# Appendix: Robust density fitting for non-Coulomb kernels and its error bound

## A.1 Premises and conventions

Atomic units are used, with lengths in bohr and energies in hartree. The two-electron integral of a kernel $f$ between the pair densities $\rho=\phi_a\phi_b$ and $\sigma=\phi_c\phi_d$ is written in charge-cloud order,

$$
(ab|f|cd)=(\rho|f|\sigma)=\iint\rho(\mathbf r_1)\,f(r_{12})\,\sigma(\mathbf r_2)\,d^3r_1\,d^3r_2 ,
\tag{A1}
$$

where $r_{12}=|\mathbf r_1-\mathbf r_2|$. This form is bilinear and symmetric in the two densities. The Coulomb kernel is left out of the notation, so that $(\rho|\sigma)$ means $(\rho|r_{12}^{-1}|\sigma)$. Fourier transforms are defined by $\hat\rho(\mathbf k)=\int\rho(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$.

The derivation rests on three premises.

1. The densities and the $M$ auxiliary functions $\chi_1,\dots,\chi_M$ are real, absolutely integrable and square integrable. The auxiliary functions are linearly independent.
2. The kernel is real and depends on the distance $r_{12}$ alone. It is either absolutely integrable over three-dimensional space or equal to $1/r_{12}$.
3. The quantity $k^2|\hat f(k)|$ is bounded.

For an integrable kernel, the convolution theorem and Plancherel's theorem turn (A1) into

$$
(\rho|f|\sigma)=\int\frac{d^3k}{(2\pi)^3}\,\hat f(k)\,\hat\rho^*(\mathbf k)\,\hat\sigma(\mathbf k).
\tag{A2}
$$

The Fourier representation of the Coulomb energy has the same form, with $\hat f=4\pi/k^2$. It converges at small $k$ because the transform of an absolutely integrable density is bounded and $k^{-2}$ is locally integrable in three dimensions. It converges at large $k$ because the transforms are square integrable.

To compare a kernel with the Coulomb kernel, define a positive measure and a weight,

$$
d\mu=\frac{4\pi}{k^2}\,\frac{d^3k}{(2\pi)^3},\qquad w_f(k)=\frac{k^2\hat f(k)}{4\pi}.
\tag{A3}
$$

The two kinds of integral then read

$$
(\rho|\sigma)=\int\hat\rho^*\hat\sigma\,d\mu,\qquad
(\rho|f|\sigma)=\int w_f\,\hat\rho^*\hat\sigma\,d\mu .
\tag{A4}
$$

Since $d\mu$ is positive, $(\rho|\sigma)$ is an inner product, and $\|\rho\|=(\rho|\rho)^{1/2}$ is a norm, called the Coulomb norm. The Coulomb kernel has $w_f=1$. For an integrable kernel, the angular integration in the Fourier transform gives $\hat f=(4\pi/k)\int_0^\infty r f(r)\sin kr\,dr$, so that

$$
w_f(k)=k\int_0^\infty r\,f(r)\sin kr\,dr .
\tag{A5}
$$

This weight is real. It is continuous because the transform of an absolutely integrable function is continuous.

## A.2 The Coulomb-metric fit

A fit of $\rho$ and its residual are

$$
\tilde\rho=\sum_{P=1}^M\lambda_P^\rho\,\chi_P,\qquad \Delta_\rho=\rho-\tilde\rho .
\tag{A6}
$$

The Coulomb-metric fit is the one that minimises

$$
\|\Delta_\rho\|^2=(\rho|\rho)-2\sum_P\lambda_P^\rho\,(\chi_P|\rho)+\sum_{PQ}\lambda_P^\rho J_{PQ}\lambda_Q^\rho ,
\tag{A7}
$$

where $J_{PQ}=(\chi_P|\chi_Q)$. As the Gram matrix of linearly independent functions, $J$ is positive definite, so the minimum is unique. Setting the derivative with respect to each coefficient to zero gives

$$
\sum_QJ_{PQ}\lambda_Q^\rho=(\chi_P|\rho),\qquad\text{that is,}\qquad(\chi_P|\Delta_\rho)=0 .
\tag{A8}
$$

The residual is therefore Coulomb-orthogonal to every combination of auxiliary functions. Inserting (A8) into (A7) gives its norm,

$$
\|\Delta_\rho\|^2=(\rho|\rho)-\sum_P\lambda_P^\rho\,(\chi_P|\rho).
\tag{A9}
$$

The density $\sigma$ is fitted in the same way with the same auxiliary functions. The kernel $f$ does not enter (A8), so one set of coefficients serves for all kernels.

## A.3 The robust approximation

Let $I=(\rho|f|\sigma)$. The plain approximation replaces both densities by their fits, $I_{\rm plain}=(\tilde\rho|f|\tilde\sigma)$. Substituting $\rho=\tilde\rho+\Delta_\rho$ and $\sigma=\tilde\sigma+\Delta_\sigma$ into $I$ and using bilinearity gives

$$
I-I_{\rm plain}=(\Delta_\rho|f|\tilde\sigma)+(\tilde\rho|f|\Delta_\sigma)+(\Delta_\rho|f|\Delta_\sigma).
\tag{A10}
$$

For the Coulomb kernel, the first two terms vanish by (A8). For another kernel, the first term is $\int w_f\,\hat\Delta_\rho^*\,\hat{\tilde\sigma}\,d\mu$, whereas (A8) sets to zero the same integral without the factor $w_f$. The fitting condition thus does not remove the terms linear in the residuals.

An approximation is called robust when its error contains no such linear term. Both linear terms can be written with integrals that contain at least one fitted density:

$$
(\Delta_\rho|f|\tilde\sigma)=(\rho|f|\tilde\sigma)-(\tilde\rho|f|\tilde\sigma),\qquad
(\tilde\rho|f|\Delta_\sigma)=(\tilde\rho|f|\sigma)-(\tilde\rho|f|\tilde\sigma).
$$

Adding them to $I_{\rm plain}$ defines

$$
I_{\rm rob}=(\tilde\rho|f|\sigma)+(\rho|f|\tilde\sigma)-(\tilde\rho|f|\tilde\sigma).
\tag{A11}
$$

With (A6), this is a sum of three-index and two-index integrals,

$$
I_{\rm rob}=\sum_P\lambda_P^\rho\,(\chi_P|f|cd)+\sum_Q(ab|f|\chi_Q)\,\lambda_Q^\sigma-\sum_{PQ}\lambda_P^\rho\,(\chi_P|f|\chi_Q)\,\lambda_Q^\sigma .
$$

Its error is the remaining term of (A10):

$$
\boxed{\;\varepsilon_f\equiv I-I_{\rm rob}=(\Delta_\rho|f|\Delta_\sigma)\;}
\tag{A12}
$$

The error is bilinear in the residuals and vanishes if either density lies in the span of the auxiliary functions. Equation (A12) follows from bilinearity without use of (A8), so it holds for any choice of coefficients. For the Coulomb kernel with Coulomb-metric fits, the two added terms are zero. The robust and plain approximations then coincide, with the error $\varepsilon_{\rm C}=(\Delta_\rho|\Delta_\sigma)$.

## A.4 The error bound

Define

$$
C_f=\sup_{k>0}|w_f(k)|=\sup_{k>0}\frac{k^2|\hat f(k)|}{4\pi},
\tag{A13}
$$

which is finite by premise 3. The residuals are finite linear combinations of functions that satisfy premise 1, so (A4) applies to them. Then

$$
\begin{aligned}
|\varepsilon_f|&\le\int|w_f|\,|\hat\Delta_\rho|\,|\hat\Delta_\sigma|\,d\mu
\le C_f\int|\hat\Delta_\rho|\,|\hat\Delta_\sigma|\,d\mu\\
&\le C_f\left(\int|\hat\Delta_\rho|^2\,d\mu\right)^{1/2}\left(\int|\hat\Delta_\sigma|^2\,d\mu\right)^{1/2}.
\end{aligned}
$$

The first step is the triangle inequality for integrals, the second uses (A13), and the third is the Cauchy–Schwarz inequality for the measure $d\mu$. The last two factors are Coulomb norms by (A4). Under premises 1–3, therefore,

$$
\boxed{\;|(\Delta_\rho|f|\Delta_\sigma)|\le C_f\,\|\Delta_\rho\|\,\|\Delta_\sigma\|\;}
\tag{A14}
$$

The constant depends on the kernel but not on the densities, and the norms depend on the fits but not on the kernel. The Coulomb-metric fit minimises each norm, so it minimises the right-hand side for all admitted kernels at once. By (A9), evaluating the bound requires the diagonal Coulomb integrals $(ab|ab)$ and $(cd|cd)$ and quantities already present in the fitting equations.

**The constant cannot be lowered.** Choose any $\eta$ with $0<\eta<C_f$. Because $w_f$ is continuous, there is a shell $0<k_1<k<k_2$ in which it has one sign and $|w_f|>C_f-\eta$. Take $M+1$ linearly independent, real, smooth radial functions of $k$ that vanish outside this shell. Their inverse transforms are real, smooth and decay faster than any power of $r$, so they satisfy premise 1.

The $M$ homogeneous conditions $(\chi_P|\rho)=0$ have a nonzero solution $\rho$ among the combinations of these $M+1$ functions. By (A8) its fit is zero, so $\Delta_\rho=\rho$. With $\sigma=\rho$, equation (A4) gives

$$
|\varepsilon_f|=\int|w_f|\,|\hat\rho|^2\,d\mu>(C_f-\eta)\,\|\Delta_\rho\|^2 .
$$

Since $\eta$ can be arbitrarily small, $C_f$ is the smallest constant for which (A14) holds for all functions admitted by premise 1, whatever the finite auxiliary set.

**The sign of the error.** Suppose that $\hat f\ge0$, so that $0\le w_f\le C_f$. For $\sigma=\rho$, the error is the integral of $w_f|\hat\Delta_\rho|^2$, and hence

$$
0\le(\rho|f|\rho)-I_{\rm rob}\le C_f\,\|\Delta_\rho\|^2 .
\tag{A15}
$$

For such a kernel, the robust value of a diagonal integral is a lower bound. Its error is at most $C_f$ times the error of the fitted Coulomb integral of the same density.

## A.5 Constants for particular kernels

The exponents $\gamma$ and $\beta$ below are positive, so each kernel is absolutely integrable.

**Yukawa kernel.** For $f=e^{-\gamma r}/r$, equation (A5) gives

$$
w_{\rm Y}(k)=k\int_0^\infty e^{-\gamma r}\sin kr\,dr=\frac{k^2}{k^2+\gamma^2}.
\tag{A16}
$$

This weight lies below 1 at every finite $k$ and tends to 1 as $k\to\infty$. Thus $C_{\rm Y}=1$, independently of $\gamma$.

**Slater kernel.** Since $e^{-\gamma r}=-\partial_\gamma(e^{-\gamma r}/r)$, differentiation of (A16) under the integral gives

$$
w_{\rm S}(k)=-\frac{\partial w_{\rm Y}}{\partial\gamma}=\frac{2\gamma k^2}{(k^2+\gamma^2)^2}.
\tag{A17}
$$

The identity

$$
\frac1{2\gamma}-w_{\rm S}(k)=\frac{(k^2-\gamma^2)^2}{2\gamma\,(k^2+\gamma^2)^2}\ge0
$$

shows that the maximum lies at $k=\gamma$ and that $C_{\rm S}=1/(2\gamma)$.

**Gaussian kernel.** For $f=e^{-\beta r^2}$, the transform is $\hat f=(\pi/\beta)^{3/2}e^{-k^2/(4\beta)}$. With $t=k^2/(4\beta)$, the weight is $\sqrt{\pi/\beta}\;t\,e^{-t}$. The derivative of $te^{-t}$ is $(1-t)e^{-t}$, so the maximum lies at $t=1$ and $C_{\rm G}=e^{-1}\sqrt{\pi/\beta}$.

**Kernels built from a Slater correlation factor.** By (A13), multiplying a kernel by a constant multiplies $C_f$ by the modulus of that constant. For $F=e^{-\gamma r}$, the kernel $F/r$ is the Yukawa kernel, $F^2$ is a Slater kernel of exponent $2\gamma$, and $|\nabla F|^2=\gamma^2F^2$. The constants are collected below; all these kernels have $\hat f\ge0$ and obey (A15).

| Kernel | Position of the supremum | $C_f$ |
|---|---|---|
| $1/r$ | any $k$ | $1$ |
| $F=e^{-\gamma r}$ | $k=\gamma$ | $1/(2\gamma)$ |
| $F/r=e^{-\gamma r}/r$ | $k\to\infty$ | $1$ |
| $F^2=e^{-2\gamma r}$ | $k=2\gamma$ | $1/(4\gamma)$ |
| $\lvert\nabla F\rvert^2=\gamma^2e^{-2\gamma r}$ | $k=2\gamma$ | $\gamma/4$ |
| $e^{-\beta r^2}$ | $k=2\sqrt\beta$ | $e^{-1}\sqrt{\pi/\beta}$ |

## A.6 Illustration: the H⁻ 1s density fitted by one s Gaussian

The ion is modelled by a doubly occupied orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$, and both densities are taken as $\rho=\phi^2$. The single auxiliary function $g$ is an s Gaussian of unit charge on the nucleus:

$$
\rho=\frac{\zeta^3}{\pi}e^{-2\zeta r},\quad
\hat\rho=\frac{16\zeta^4}{(k^2+4\zeta^2)^2};\qquad
g=\left(\frac\alpha\pi\right)^{3/2}e^{-\alpha r^2},\quad
\hat g=e^{-k^2/(4\alpha)} .
$$

For concentric spherical densities, the angular integration reduces (A4) to

$$
(\rho|f|\sigma)=\frac2\pi\int_0^\infty w_f(k)\,\hat\rho(k)\,\hat\sigma(k)\,dk .
\tag{A18}
$$

With $w_f=1$, this gives $(\rho|\rho)=5\zeta/8$ and $(g|g)=\sqrt{2\alpha/\pi}$. The kinetic, nuclear-attraction and repulsion energies of the model add up to $\zeta^2-2Z\zeta+5\zeta/8$. The orbital exponent is chosen at the minimum of this sum, $\zeta=Z-5/16$, which is $11/16$ for the nuclear charge $Z=1$.

The mixed Coulomb integral follows from the standard integral

$$
\int_0^\infty\frac{e^{-sk^2}}{k^2+\kappa^2}\,dk=\frac{\pi}{2\kappa}\,e^{s\kappa^2}\operatorname{erfc}(\kappa\sqrt s),\qquad s,\kappa>0 .
$$

Applying $-(2\kappa)^{-1}\partial_\kappa$ squares the denominator on the left and turns the right-hand side into $\pi u(\kappa\sqrt s)/(4\kappa^3)$, where

$$
u(x)=(1-2x^2)\,e^{x^2}\operatorname{erfc}x+\frac{2x}{\sqrt\pi}.
$$

Setting $\kappa=2\zeta$, $s=1/(4\alpha)$ and $x=\zeta/\sqrt\alpha$ gives $(\rho|g)=\zeta\,u(x)$ and $(g|g)=\zeta\sqrt{2/\pi}/x$. Equations (A8) and (A9) then yield the fit $\tilde\rho=\lambda g$, with

$$
\lambda=\sqrt{\frac\pi2}\;x\,u(x),\qquad
\|\Delta_\rho\|^2=\zeta\left[\frac58-\sqrt{\frac\pi2}\;x\,u(x)^2\right].
\tag{A19}
$$

The Gaussian exponent is fixed by making this norm stationary. The function $u$ is positive, being proportional to the integral of a positive function, so the condition is $u+2xu'=0$. With $u'=4x^2/\sqrt\pi-(2x+4x^3)\,e^{x^2}\operatorname{erfc}x$, it becomes

$$
(1-6x^2-8x^4)\,e^{x^2}\operatorname{erfc}x+\frac{2x+8x^3}{\sqrt\pi}=0 .
\tag{A20}
$$

The root between $1/2$ and $2$ is $x$ = 1.159, and it minimises the norm on that interval. It gives $\alpha$ = 0.3518 bohr⁻², $\lambda$ = 0.9498 and $\|\Delta_\rho\|^2$ = 0.002771 hartree. The residual carries the charge $1-\lambda$ = 0.0502, which premises 1–3 allow.

The kernel exponent is an assumed parameter of the model, $\gamma$ = 1 bohr⁻¹. The Slater and Yukawa integrals follow by quadrature of (A18) with the weights (A17) and (A16). The two approximations are $I_{\rm plain}=\lambda^2(g|f|g)$ and $I_{\rm rob}=2\lambda(\rho|f|g)-\lambda^2(g|f|g)$. In the table, the Slater integrals and errors are dimensionless, and the Yukawa and Coulomb ones are in hartree.

| Quantity | $e^{-\gamma r}$ | $e^{-\gamma r}/r$ | $1/r$ |
|---|---|---|---|
| $I=(\rho\vert f\vert\rho)$ | 0.098907 | 0.081467 | 0.429688 |
| $I_{\rm plain}$ | 0.104612 | 0.083873 | 0.426917 |
| $I_{\rm rob}$ | 0.098130 | 0.079659 | 0.426917 |
| $I-I_{\rm plain}$ | -0.005705 | -0.002406 | 0.002771 |
| $\varepsilon_f=I-I_{\rm rob}$ | 0.000777 | 0.001807 | 0.002771 |
| Bound $C_f\Vert\Delta_\rho\Vert^2$ | 0.001385 | 0.002771 | 0.002771 |
| Ratio of $\varepsilon_f$ to the bound | 0.561 | 0.652 | 1 |

For both non-Coulomb kernels, the plain value lies above $I$: the linear terms in (A10) are negative and outweigh the positive quadratic term. The magnitude of the plain error is 7.3 times the robust error for the Slater kernel and 1.3 times the robust error for the Yukawa kernel.

The robust errors are positive and lie below their bounds, in agreement with (A15). By (A18), the ratio in the last row is the mean of $w_f/C_f$ over $k$, weighted by $\hat\Delta_\rho(k)^2$, and it equals 1 for the Coulomb kernel. For the Slater kernel, the robust value and the Coulomb norm of the residual confine the model's integral to the interval from 0.09813 to 0.09952, which contains the unfitted value 0.09891.

The robust errors of both kernels stay below their bounds when plotted against $\gamma$, with the fit held fixed at $\alpha$ = 0.3518 bohr⁻² and $\lambda$ = 0.9498. The Yukawa error approaches its bound, the Coulomb error $\|\Delta_\rho\|^2$, as $\gamma\to0$ and falls steadily as the screening grows. The Slater error comes closest to its bound at intermediate $\gamma$, where the maximum of $w_{\rm S}$ at $k=\gamma$ lies among the wave numbers that contribute most to the norm of the residual.

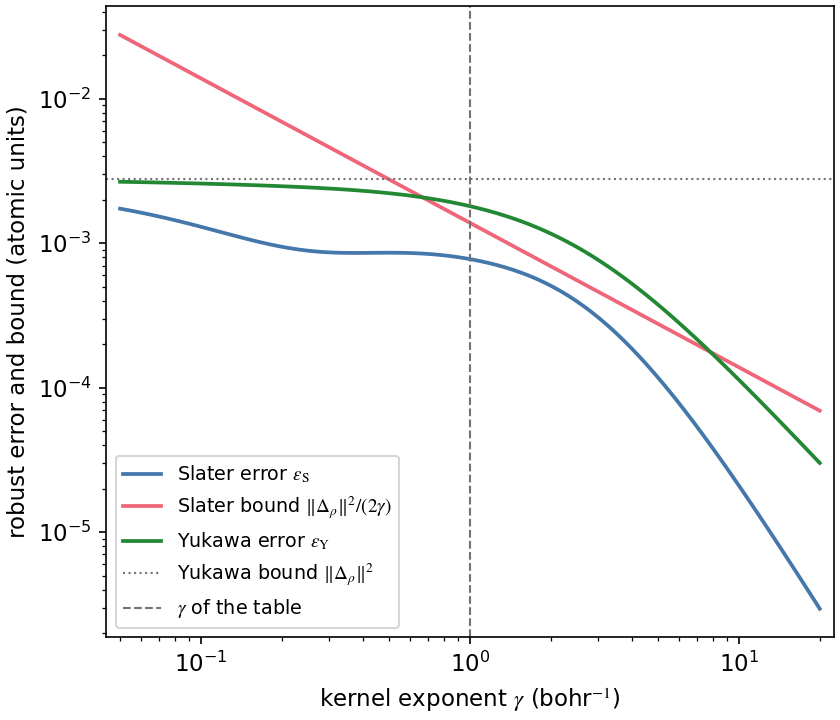

